A strained InGaAs layer in GaAs (1.4% misfit) can relax in two ways. It can form one dislocation line at its lower interface, or a dipole: two opposite lines, one at each interface. Each line costs an energy per length of about $K\ln(L/r_0)$. Here $K$ is a stiffness constant, $r_0$ is the core cutoff, and $L$ is the distance over which the line's stress field extends. For the single line, $L$ grows with the distance to the free surface. For the dipole, $L$ is set by the layer thickness $h$, because the two far fields cancel.

The figure comes from an isotropic elastic model without lattice friction. It shows the thickness at which the cheaper option begins to pay, divided by the value without a cap: 5.5 nm for $r_0=b$ and 8.7 nm for $r_0=b/4$, where $b$ is the Burgers length. At each dot the dipole takes over.

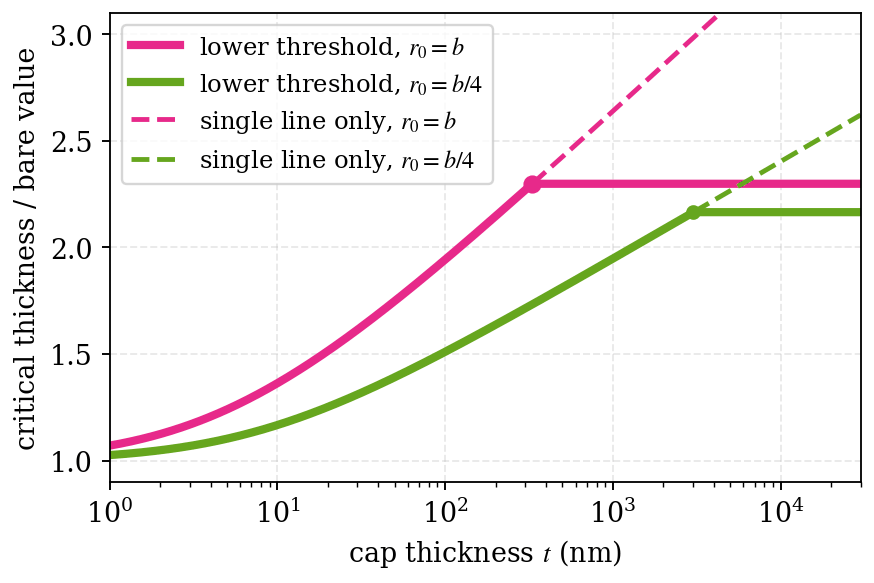

**Read how far the dot moves along the cap axis when $r_0$ shrinks from $b$ to $b/4$. Which rule for the takeover cap thickness $t$ accounts for that shift?**

**A.** $t\propto h_{\text{bare}}$: the uncapped critical thickness sets the scale for every length.

**B.** $t\propto h^2/r_0$, with $h$ the critical thickness on the plateau: the single line's one logarithm must match the dipole's two.

**C.** $t\propto 1/r_0^2$: the dipole has two cores, and each contributes a factor $1/r_0$.

**D.** $t\propto 1/r_0$: the dipole has one core more than the single line, and only this extra core matters.

**Answer: B.**

Shrinking the core by four adds $K\ln 4$ to every line. The dipole pays this twice and the single line once, so the surface must be four times farther away to restore the balance. The layer at takeover also changes. Multiply each plateau height by its bare thickness, and the green case comes out about 1.5 times thicker. That raises both of the dipole's logarithms, giving a further factor $1.5^2\approx2.2$. Together, $4\times2.2\approx9$, just under one decade, as the dots show.

**Why the others fail**

- **A** gives $8.7/5.5\approx1.6$, only a fifth of a decade. Equal costs tie the cap to the square of a length divided by $r_0$, so it does not scale like the layer.
- **C** gives 16, or 1.2 decades, which overshoots the green dot. It forgets that the single line has a core too, whose added cost cancels one of the dipole's two.
- **D** gives 4, or 0.6 of a decade, and stops short. It counts the cores correctly but holds the layer thickness fixed, although the threshold itself rises when the core shrinks.